Dilute solubility of N in GaP and the limit raised by surface relief

Premises, conventions and result

I describe Ga(P,N) as a crystal with a filled Ga sublattice and an anion sublattice shared by P and N. The fraction of anion sites holding N is x. Molar quantities refer to one mole of anion sites. As second compound I take GaN in the same zinc blende structure as the host. Free energies and chemical potentials are counted from pure GaP and pure GaN in that structure, at the temperature and pressure of growth, so both pure compounds have chemical potential zero.

W is the interaction parameter of the regular solution: mixing enthalpy W x(1−x), mixing entropy that of random site occupation. The slope of W x(1−x) at x = 0 is W. Hence W is also the enthalpy needed to take one mole of GaN from the pure compound and dissolve it in a very large amount of GaP.

S is the surface relief: the enthalpy released, per mole, when an isolated N atom inside GaP changes places with a P atom of the surface layer.

The two results I want are

x₀ = exp(−W/RT)   (1)
x_q = exp[−(W−S)/RT]   (2)

Here x₀ is the equilibrium solubility of the bulk, and x_q is the largest N fraction that a growing crystal takes over from its surface. Both are leading terms for small fractions, with W/RT and (W−S)/RT large.

For (2) I need a growth premise. The surface layer exchanges anions with a vapour until it is in equilibrium with it. The vapour can at most be saturated, that is, in equilibrium with GaN and with N-saturated bulk GaP. The layer is then covered, and its anions no longer move. The buried crystal keeps the composition of the layer.

For numbers I use growth at 650 °C, or T = 923 K, where RT = 7.68 kJ/mol. I work with a model crystal that has an assumed W = 120 kJ/mol and an assumed S = 60 kJ/mol. All solubilities below are those of this model. I abbreviate w = W/RT and s = S/RT; here w = 15.6 and w − s = 7.82.

Route 1: phase equilibrium of the regular solution

Chemical potentials

The molar free energy of mixing, divided by RT, is

g(x) = x ln x + (1−x) ln(1−x) + w x(1−x).   (3)

Its derivative is

g′(x) = ln[x/(1−x)] + w(1−2x).   (4)

The tangent to g at x meets the axis x = 1 at the chemical potential of GaN and the axis x = 0 at that of GaP, both in units of RT:

μ_N/RT = g + (1−x)g′ = ln x + w(1−x)²   (5)
μ_P/RT = g − x g′ = ln(1−x) + w x².   (6)

Subtracting (6) from (5) gives back g′. So g′ is the exchange potential Δμ/RT = (μ_N − μ_P)/RT, the price of replacing P by N.

Coexistence

Let the P-rich phase have N fraction x. I try a partner phase with N fraction 1−x. Equality of μ_N in the two phases requires

ln x + w(1−x)² = ln(1−x) + w x².

Since (1−x)² − x² = 1−2x, this is

ln[x/(1−x)] = −w(1−2x).   (7)

Equality of μ_P gives the same equation with both sides reversed in sign. One equation therefore satisfies both conditions. By (4) it also says g′ = 0, so the common tangent is horizontal and Δμ = 0 at saturation.

I still have to show that (7) has a root other than x = 1/2. With δ = 1−2x it becomes

w = (1/δ) ln[(1+δ)/(1−δ)] = 2 artanh(δ)/δ = 2(1 + δ²/3 + δ⁴/5 + …).

The right side rises steadily from 2 at δ = 0 to infinity at δ = 1. For each w > 2 there is thus one root with 0 < x < 1/2. The second derivative,

g″(x) = 1/[x(1−x)] − 2w,   (8)

is then positive near both ends and negative in one interval between them. Such a curve has one common tangent, and the root of (7) with its mirror image gives its two points of contact.

The dilute limit

I solve (7) for the x in the logarithm:

x = (1−x) exp(−w) exp(2wx).   (9)

To drop the last factor I need wx → 0, and x → 0 alone does not guarantee this when w grows. But (7) gives

wx = x ln[(1−x)/x]/(1−2x),

and x ln x → 0 as x → 0. So wx → 0 as well, and the ratio x/exp(−w) tends to 1. This is result (1):

x₀ = exp(−W/RT).

Putting x₀ into the right side of (9) gives the next term:

x ≈ x₀[1 + (2w−1)x₀].   (10)

The part 2w x₀ comes from the attraction between N atoms that a positive W implies. The part −x₀ comes from the partner phase, whose N fraction is 1−x instead of 1.

The partner phase holds the P fraction x, which tends to zero together with x₀. This is the sense in which the second compound is almost pure.

The surface layer

Let y be the N fraction in the surface layer. The layer has an excess enthalpy over bulk crystal of the same composition. I assume that this excess is the same for a pure GaP layer and a pure GaN layer, and count it from this common value, so it vanishes at y = 0 and at y = 1. Its slope at y = 0 must be −S by the definition of S. The quadratic with these three properties is −S y(1−y). The layer then has the mixing free energy, per mole of its sites and divided by RT,

g_s(y) = y ln y + (1−y) ln(1−y) + (w−s) y(1−y).   (11)

It is a regular solution with W replaced by W−S. In equilibrium with a vapour of exchange potential Δμ, the layer minimises

h(y) = g_s(y) − yΔμ/RT.

Below saturation Δμ < 0. Because g_s is symmetric about y = 1/2,

h(1−y) − h(y) = −(1−2y)Δμ/RT > 0 for y < 1/2.

Every N-rich layer therefore has a P-rich mirror image of lower h, and the stable layer is P-rich. For w−s > 2 the function g_s′ rises from −∞ through zero at a composition y_s on the P-rich side. A negative Δμ puts the minimum at g_s′(y) = Δμ/RT < 0, hence at y < y_s. As Δμ rises to zero from below, y rises to y_s. So y_s is the limit I am looking for, and it obeys

ln[y_s/(1−y_s)] = −(w−s)(1−2y_s).   (12)

This is (7) with w−s in place of w. The steps from (7) to (1) carry over unchanged and give

y_s → exp[−(w−s)] = exp[−(W−S)/RT].

Covering the layer without further exchange makes y_s the composition of the buried crystal, which is result (2).

Numbers from route 1

At 650 °C the leading terms are x₀ = 1.62 × 10⁻⁷ and x_q = 4.03 × 10⁻⁴. The ratio is exp(S/RT) = 2480. Because the assumed S is half of the assumed W, x_q equals √x₀ in this model.

Solving (7) and (12) numerically gives 1.62 × 10⁻⁷ for the bulk and 4.05 × 10⁻⁴ for the layer. The root for the bulk lies 4.9 × 10⁻⁴ % above its leading term, the root for the layer 0.59 %. Formula (10), with w−s for the layer, accounts for both shifts.

With W and S held constant, the leading terms at three temperatures are:

T = 550 °C:  x₀ = 2.43 × 10⁻⁸,  x_q = 1.56 × 10⁻⁴,  x_q/x₀ = 6420
T = 650 °C:  x₀ = 1.62 × 10⁻⁷,  x_q = 4.03 × 10⁻⁴,  x_q/x₀ = 2480
T = 750 °C:  x₀ = 7.48 × 10⁻⁷,  x_q = 8.65 × 10⁻⁴,  x_q/x₀ = 1160

Both limits rise with temperature, since W and W−S are positive. Their ratio falls, since S is positive. A plot of ln x₀ against 1/T has the slope −W/R, and one of ln x_q has the slope −(W−S)/R.

The exponent also shows how strongly an error in the energies acts. Raising W by RT ln 10 = 17.7 kJ/mol at this temperature lowers both leading terms by a factor of ten. Raising S by the same amount raises x_q by a factor of ten and leaves x₀ as it is.

I can turn the question round and ask which relief would carry an N fraction of 0.01 into the crystal. Result (2) gives S = W + RT ln x_q = 84.7 kJ/mol. Equation (12) gives

S = W − RT ln[(1−y_s)/y_s]/(1−2y_s) = 84.0 kJ/mol.

The second value is smaller, because (12) includes the attraction between N atoms.

The limit set by the surface layer climbs by orders of magnitude as S grows, starting from the bulk solubility x₀ at S = 0. The root of (12) and the leading term (2) are plotted against S on a logarithmic scale, with W = 120 kJ/mol and a growth temperature of 650 °C held fixed; the horizontal line marks x₀. The two curves separate visibly only towards large S, where the root of (12) lies higher.

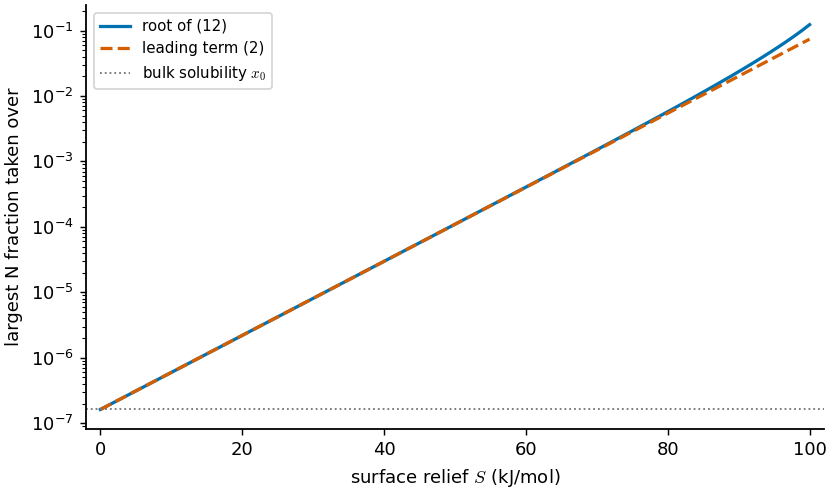

State of the buried crystal

The buried crystal obeys the bulk free energy (3), with the composition y_s. I insert (12) into (5):

μ_N/RT = s(1−2y_s) + ln(1−y_s) + w y_s².   (13)

For w → ∞ at fixed s, y_s → 0 and this tends to s. In the dilute limit the buried N thus has a chemical potential higher by S than it would have in pure GaN. In the model (13) gives 59.9 kJ/mol. The relief that let N in at the surface has become the driving force for its precipitation.

By (8) the bulk free energy changes its curvature at

x_sp = [1 − √(1−2/w)]/2 = 0.0331.

The composition y_s lies below this value, so g″ > 0 there. Splitting into two regions of slightly different composition raises the free energy (3). The buried model crystal is supersaturated and yet stable against small changes of composition.

Route 2: counting arrangements of isolated N atoms

Energy of one dissolved N atom

Here I use neither a free energy curve nor a tangent. I let a GaP crystal with M atoms of P stand in contact with a large crystal of pure GaN. When n formula units of GaN pass over, each N brings its own Ga. The Ga sublattice stays filled, and the host now has M+n anion sites.

Each transferred unit costs the energy W/N_A, with N_A the Avogadro constant. I check the factor with a model of pair energies between neighbouring anions. Let each anion have z anion neighbours, and let the pair energies be e_PP, e_NN and e_PN. A large crystal of M+1 anions with one N among them contains z pairs of type PN and z(M+1)/2 − z pairs of type PP. Before the transfer there were zM/2 pairs PP in the host and z/2 more pairs NN in the GaN crystal. The difference is

[z(M+1)/2 − z]e_PP + z e_PN − (zM/2)e_PP − (z/2)e_NN = z[e_PN − (e_PP + e_NN)/2].   (14)

For a random mixture the same pair energies give the mixing energy per site

(z/2)[(1−x)²e_PP + 2x(1−x)e_PN + x²e_NN] − (z/2)[(1−x)e_PP + x e_NN] = x(1−x) z[e_PN − (e_PP + e_NN)/2].

The coefficient of x(1−x) is W/N_A by definition, and it equals (14). One dissolved unit therefore costs W/N_A. The cost would be twice as large if a P atom had to move into the GaN crystal in return, but here the host grows by one site instead.

Sum over all arrangements

I treat the dissolved N atoms as isolated, so n of them cost nW/N_A wherever they sit. With q = exp(−W/RT), each arrangement has the weight qⁿ. The number of ways to place n atoms of N on M+n sites is C(M+n, n), the binomial coefficient. With an unlimited stock of GaN the sum of all weights is

Z = Σ C(M+n, n) qⁿ, with n from 0 to ∞.

To evaluate it, I list the anion sites in a fixed order. The M atoms of P then divide the list into M+1 gaps, and each gap can hold 0, 1, 2, … atoms of N. Each gap contributes an independent geometric series 1 + q + q² + … = 1/(1−q), valid since q < 1. Therefore

Z = (1−q)^−(M+1).   (15)

The mean number of dissolved N atoms is

⟨n⟩ = q d(ln Z)/dq = (M+1)q/(1−q),   (16)

and the N fraction formed with this mean is

⟨n⟩/(M+⟨n⟩) = (M+1)q/(M+q) → q for M → ∞.   (17)

The variance of n is q d⟨n⟩/dq = (M+1)q/(1−q)². The relative spread is thus 1/√[(M+1)q], which vanishes for M → ∞. The N fraction of a large crystal is therefore sharp and equals q:

x₀ = exp(−W/RT).

This is result (1) again. For isolated solutes it holds without a correction in x₀.

I tested the sum on a small case. For M = 20 and q = 0.1, adding the terms one by one gives the fraction 0.1045, and (17) gives 0.1045.

The most probable n leads to the same place. Going from n to n+1 multiplies the weight by q(M+n+1)/(n+1). For large numbers this factor passes through 1 where n/(M+n) = q.

One site of the surface layer

Next I take a single anion site of the surface layer, in exchange with the saturated bulk crystal. The exchange may run through the vapour, since the equilibrium does not depend on the path. When the site holds P, let the bulk contain K atoms of N and J atoms of P. When the site holds N, the bulk contains K−1 atoms of N and J+1 atoms of P. The numbers of bulk arrangements are C(K+J, K) and C(K+J, K−1), with the ratio

C(K+J, K−1)/C(K+J, K) = K/(J+1) → x₀/(1−x₀)

for a large crystal. Moving the N atom to the surface also lowers the energy by S/N_A, which multiplies the weight by exp(S/RT). The probability y that the site holds N therefore obeys

y/(1−y) = [x₀/(1−x₀)] exp(S/RT).   (18)

With x₀ = q from (17) this becomes

y = q exp(s)/[1 − q + q exp(s)].   (19)

Isolated N atoms do not influence each other, so y is also the N fraction of the whole layer. When q and q exp(s) are both small, the denominator tends to 1 and

y → q exp(s) = exp[−(W−S)/RT].

Covering the layer fixes this fraction in the crystal, and result (2) follows a second time.

Numbers from route 2

In the model, (17) gives x₀ = 1.62 × 10⁻⁷ for a large crystal, and (19) gives y = 4.03 × 10⁻⁴ for the layer. Route 1 gave 4.05 × 10⁻⁴ for the layer, which is higher by 0.64 %. I can trace this difference. By (10) with w−s, route 1 multiplies the leading term x_q by 1 + [2(w−s)−1]x_q. Expanding (19), with q much smaller than x_q, multiplies it by 1 − x_q. The difference of the two factors is 2(w−s)x_q, the attraction between N atoms that route 2 leaves out.

What each route assumes

Both routes assume
– a common zinc blende structure, so that no energy of structural change enters W;
– a filled Ga sublattice, with N on anion sites;
– random placing of the N atoms and no further entropy of mixing;
– a surface layer in equilibrium with its surroundings until it is covered, and immobile anions afterwards;
– saturation with respect to GaN as the upper bound of the N supply.

Route 1 assumes in addition
– the enthalpy W x(1−x) over the whole range of composition, which ties the GaN-rich phase to the same W as the GaP-rich one;
– w > 2 for two bulk phases and w−s > 2 for the P-rich minimum of the layer;
– the same excess enthalpy over the bulk for pure GaP and pure GaN layers, and a relief of the form S y(1−y) counted from it, with a layer energy that depends on the composition of that layer alone;
– large w and large w−s when (7) and (12) are replaced by (1) and (2).

Route 2 assumes in addition
– isolated N atoms, each with the energy W/N_A in the bulk and (W−S)/N_A in the layer, whatever the positions of the others;
– a second compound that is pure, where route 1 lets it take up P and finds that this fraction vanishes in the dilute limit;
– a large host crystal, so that (17) reaches its limit;
– small q exp(s) when (19) is replaced by (2).

Route 2 needs no enthalpy for N-rich mixtures: W enters it as the energy of one dissolved formula unit. Route 1 needs the whole curve and returns the first correction for the attraction between N atoms. The two share the dilute limit, and there both give exp(−W/RT) for the bulk and exp[−(W−S)/RT] for the crystal grown from the relieved surface.